Dear colleague,

If the growth rate of the chemical oxide on your Si(100) in hot nitric acid falls exponentially with thickness, the thickness rises logarithmically with time. I derive this law and then recover it from a ladder of four states.

**The general statement**

Let $x$ be the oxide thickness and $t$ the time since a bare surface was immersed. I assume constant temperature and acid composition, no dissolution of oxide, and the rate law

$$\frac{dx}{dt}=k\,e^{-x/L},\qquad x(0)=0,$$

with a positive initial rate $k$ and decay length $L$. Multiplying by $e^{x/L}/L$ gives $d(e^{x/L})/dt=k/L$, so

$$x(t)=L\ln\left(1+\frac{kt}{L}\right).\tag{1}$$

With $t_0=L/k$, growth starts as $x\simeq kt$ for $t\ll t_0$. The thickness gained in one decade of time is

$$x(10t)-x(t)=L\ln 10-L\ln\left(1+\frac{9}{1+10t/t_0}\right).\tag{2}$$

Since $\ln(1+y)<y$ for $y>0$, the subtracted term is smaller than $Lt_0/t$. Late growth, $t\gg t_0$, therefore adds $L\ln 10$ per decade.

**Four states**

Divide the model surface into independent columns, each carrying $n=0,1,2$ or $3$ oxide layers of thickness $a$. Oxidation attempts arrive at a column at random, with constant rate $\nu$. An attempt crosses each existing layer independently with probability $q$, where $0<q<1$, and is lost if it fails. An attempt that reaches the silicon adds one layer. Writing $r=1/q$, the rate of the step $n\to n+1$ is

$$w_n=\nu q^n=\nu e^{-na/L},\qquad L=\frac{a}{\ln r}.$$

The mean wait in state $n$ is $1/w_n$. Mean waits add, so the mean time at which layer $n$ is completed is a geometric sum:

$$t_n=\frac{1}{\nu}\sum_{j=0}^{n-1}r^j=\frac{r^n-1}{\nu(r-1)},\qquad n\ge1.$$

Solving for $r^n=e^{na/L}$ and taking the logarithm gives

$$na=L\ln\left(1+\frac{kt_n}{L}\right),\qquad k=L\nu(r-1).\tag{3}$$

The points $(t_n,na)$ thus lie exactly on the curve (1), however thick a layer is compared with $L$.

The constant $k$ in (3) differs from the mean growth rate of a bare column, $k_0=a\nu$:

$$\frac{k}{k_0}=\frac{r-1}{\ln r}>1.$$

The ladder holds its rate fixed until a layer is finished, whereas the continuous law slows down within the layer and must start faster to finish at the same time. The ratio tends to 1 as $a/L\to0$.

At known $a$, the times $t_1$ and $t_2$ fix both parameters, $\nu=1/t_1$ and $r=t_2/t_1-1$. Four states make the smallest ladder that leaves you a prediction to test:

$$t_3=t_2+\frac{(t_2-t_1)^2}{t_1}.$$

**Numbers**

I assume $a$ = 0.3 nm, $q$ = 0.2 and $\nu$ = 0.5 s⁻¹, so the following values belong to the model and are not measured properties of silicon in nitric acid. They give $L$ = 0.186 nm, $k$ = 0.373 nm/s, $k_0$ = 0.150 nm/s and $t_0$ = 0.500 s.

| $n$ | $t_n$ (s) | $na$ (nm) | Law (1) at $t_n$ (nm) | Law (1) with $k_0$ for $k$ (nm) |
|---|---|---|---|---|
| 1 | 2 | 0.300 | 0.300 | 0.179 |
| 2 | 12 | 0.600 | 0.600 | 0.441 |
| 3 | 62 | 0.900 | 0.900 | 0.733 |

By (2), the decade starting at 1 s adds 0.363 nm, and the decade starting at 60 s adds 0.428 nm. The limit is $L\ln10$ = 0.429 nm.

**If you measure at a fixed time**

Equation (3) concerns the mean time to reach a given thickness. If you stop the treatment at a chosen time and average over the surface, you obtain the mean thickness $\langle x\rangle$ instead, with $x=na$ in each column. To find it, continue the ladder to all $n$ with the same rates. The probabilities obey

$$\frac{dP_n}{dt}=w_{n-1}P_{n-1}-w_nP_n,\qquad P_0(0)=1,\quad P_{-1}=0.\tag{4}$$

Multiplying by a function $f_n$ and summing gives $d\langle f_n\rangle/dt=\langle w_n(f_{n+1}-f_n)\rangle$. For $f_n=r^n$ the quantity being averaged is the constant $\nu(r-1)=k/L$, so

$$\langle e^{x/L}\rangle=1+\frac{kt}{L}.$$

Law (1) therefore holds at all times for $L\ln\langle e^{x/L}\rangle$. Jensen's inequality for the convex exponential, $e^{\langle x\rangle/L}\le\langle e^{x/L}\rangle$, makes this an upper bound on $\langle x\rangle$.

For $f_n=na$ the same inequality gives

$$\frac{d\langle x\rangle}{dt}=k_0\langle e^{-x/L}\rangle\ge k_0e^{-\langle x\rangle/L},$$

which integrates like the original rate law to a lower bound. Together,

$$L\ln\left(1+\frac{k_0t}{L}\right)\le\langle x\rangle\le L\ln\left(1+\frac{kt}{L}\right).$$

After 600 s the bounds are 1.15 nm and 1.32 nm. Solving (4) numerically, with the ladder ending at $n=9$, gives 1.23 nm.

The two bounds differ by less than $L\ln(k/k_0)$ = 0.170 nm at any time. Over any number of decades, the gain in mean thickness therefore differs from that of (1) by less than this fixed length. Averaged over an increasing number of decades, the slope of your plot of $\langle x\rangle$ against $\log_{10}t$ tends to $L\ln10$, from which you obtain $L$.

The oxide thickness is plotted against time on a logarithmic axis for $a$ = 0.3 nm, $q$ = 0.2 and $\nu$ = 0.5 s⁻¹, with the ladder points $(t_n,na)$ lying exactly on the upper bound, law (1). The mean $\langle x\rangle$ from (4) follows the lower bound at first and then runs between the two bounds, which become parallel lines rising by $L\ln10$ = 0.429 nm per decade.

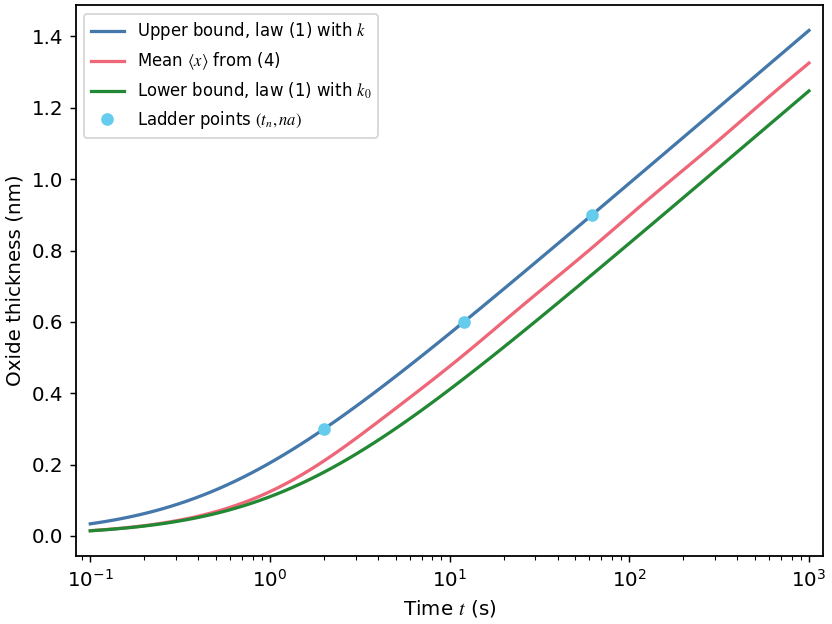

